SPRINGBACK OF A FULLY PLASTIC WIRE BEND FROM A THREE-FIBRE SECTION

A round wire of radius r, bent far into the plastic range and then released, loses the curvature

Δκ = 16 Y/(3π E r),

where E is Young's modulus along the wire and Y the yield stress. Three parallel fibres, one on the axis and two beside it, reproduce this result in closed form.

Premises and conventions

The wire is initially straight and free of stress. It is bent monotonically by a pure moment M, with no net axial force. The coordinate y is measured from the axis towards the convex side, and tension is positive. Plane sections stay plane, so the strain is ε = ε₀ + κy, with ε₀ the strain of the axis and κ the curvature. Only axial stress σ acts. During loading σ = Eε for |ε| ≤ Y/E, and σ = Y sgn ε beyond, so there is no hardening. Unloading is elastic with the same E as long as |σ| ≤ Y. The moment is M = ∫ σy dA, and Δκ denotes the curvature before release minus the curvature after it.

The round section

By symmetry ε₀ = 0. The strip at height y has area dA = 2√(r² − y²) dy. Two integrals over the section are needed:

S = ∫ |y| dA = 4r³/3,
I = ∫ y² dA = πr⁴/4.

When κ grows without bound, the stress tends to Y on the convex half and −Y on the concave half. The moment then tends to the fully plastic value Mₚ = YS = 4Yr³/3. Elastic release removes the moment M and changes the curvature by M/(EI), so in this limit

Δκ = YS/(EI) = 16Y/(3πEr).

The section therefore enters through the ratio I/S alone, which is a length.

Three fibres that replace the section

Put a fibre of area a at y = d, an equal one at y = −d, and a fibre of area b at y = 0. Require the same S, the same I and the same total area as in the round wire:

2ad = 4r³/3,
2ad² = πr⁴/4,
2a + b = πr².

Dividing the second condition by the first gives d; the other two then give the areas:

d = 3πr/16,
a = 32r²/(9π),
b = πr² − 64r²/(9π).

All three are positive. The outer pair carries the moment. The central fibre fixes the axis strain: at ε₀ = 0 the outer forces cancel and the central force vanishes. The total axial force never decreases as ε₀ rises, and near ε₀ = 0 the elastic central fibre makes it increase strictly. Hence ε₀ = 0 is the one solution with zero axial force.

Loading and release in closed form

The outer fibres have strains ±κd. They yield together at the curvature

κ₁ = Y/(Ed) = 16Y/(3πEr).

The moment of the three fibres is therefore

M = EIκ for κ ≤ κ₁,
M = Mₚ for κ ≥ κ₁.

Start the release from any κ ≥ κ₁. A curvature loss Δκ lowers the stress in the convex fibre from Y to Y − EdΔκ, and the concave fibre has the opposite stress. The moment vanishes when both stresses vanish, which requires

Δκ = Y/(Ed) = 16Y/(3πEr).

The stresses move from ±Y to zero, so the release is elastic, as assumed. The three fibres thus give the stated springback at every curvature from κ₁ upwards, whereas the round section approaches it as a limit.

Comparison at finite curvature

In the round wire an elastic core survives at finite curvature. Let c = Y/(Erκ) ≤ 1, so that the core occupies |y| ≤ cr. With u = y/r, the moment is

M = 4Yr³ [ (1/c) ∫₀ᶜ u²√(1 − u²) du + ∫꜀¹ u√(1 − u²) du ].

The first integral equals [arcsin c − c(1 − 2c²)√(1 − c²)]/8 and the second equals (1 − c²)^(3/2)/3. Division by Mₚ gives

m(c) = M/Mₚ = 3 arcsin(c)/(8c) + (5 − 2c²)√(1 − c²)/8.

The springback of the round wire is then m(c) · 16Y/(3πEr). The shortfall follows from the core alone:

1 − m(c) = 3 ∫₀ᶜ (u − u²/c)√(1 − u²) du.

The integrand is not negative, and the square root is at most 1. Hence 0 ≤ 1 − m(c) ≤ c²/2, which proves the approach to the limit.

The release of the round wire is also elastic. On the convex side the loading stress lies between Yu and Y, and the release lowers it by 16mYu/(3π). The final stress is therefore at least Yu(1 − 16/(3π)), which lies above −Y because 16/(3π) < 2. The concave side follows by symmetry.

The table gives the springback divided by 16Y/(3πEr).

1/c = Erκ/Y | round section | three fibres
1 | 0.589 | 0.589
2 | 0.880 | 1
4 | 0.969 | 1
8 | 0.992 | 1

At 1/c = 1 both sections are still elastic, and the springback equals the whole imposed curvature. At larger curvature the fibres yield together, while the round section yields progressively from the surface inwards.

The springback divided by 16Y/(3πEr) is plotted against the imposed curvature Erκ/Y for both sections, starting from the straight wire. The curves share the elastic line up to Erκ/Y = 1. Beyond it the three fibres continue along this line to a sharp corner at κ₁, where Erκ/Y = 1.70, while the round section bends away below them and approaches the same limit gradually.

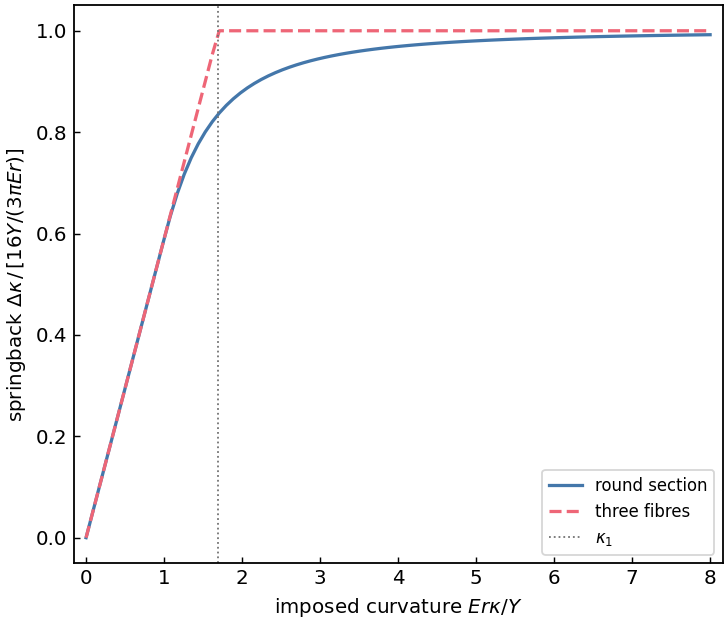

The residual stress shows what the fibre position means. In the fully plastic limit the released round wire retains, on its convex side,

σ = Y[1 − 16y/(3πr)], 0 < y ≤ r.

This vanishes at y = 3πr/16 = d. The outer fibres sit where the round wire has no residual stress. The round wire itself keeps tension inside this height and compression outside it on the convex side.

A copper wire in a low loop

Take a wire of diameter 20 µm, so r = 10 µm. In the model every grain has a [111] direction along the wire. An axial stress σ then has all nine components equal to σ/3 in the cube axes. Each normal strain is (σ/3)/(C₁₁ + 2C₁₂), and each tensor shear strain is (σ/3)/(2C₄₄). The strain along [111] is one normal strain plus twice one shear strain, so

E = 3/[1/(C₁₁ + 2C₁₂) + 1/C₄₄].

The compiled room-temperature values C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa (Blaschke) give E = 192 GPa. The yield stress is an assumed Y = 150 MPa, so the springback below belongs to this model wire.

The outer fibres lie at d = 5.89 µm from the axis. Each has area a = 113 µm², and the central fibre has b = 87.8 µm². The fully plastic moment is Mₚ = 2.00 × 10⁻⁷ N m, and the curvature loss is

Δκ = 0.133 mm⁻¹.

Let the wire be held at an axis radius of 200 µm through an angle of 60°, with the same moment along the whole arc. The imposed curvature is 5 mm⁻¹, which exceeds κ₁, so the outer fibres have yielded. After release the radius is

R = 1/(κ − Δκ) = 205 µm.

Since ε₀ = 0, the arc length is unchanged, and the bend angle falls in proportion to the curvature. The bend opens by 1.59°. For the continuous round section at this imposed curvature, the bound c²/2 puts the springback below the three-fibre value by a fraction of at most 1.2 × 10⁻⁴.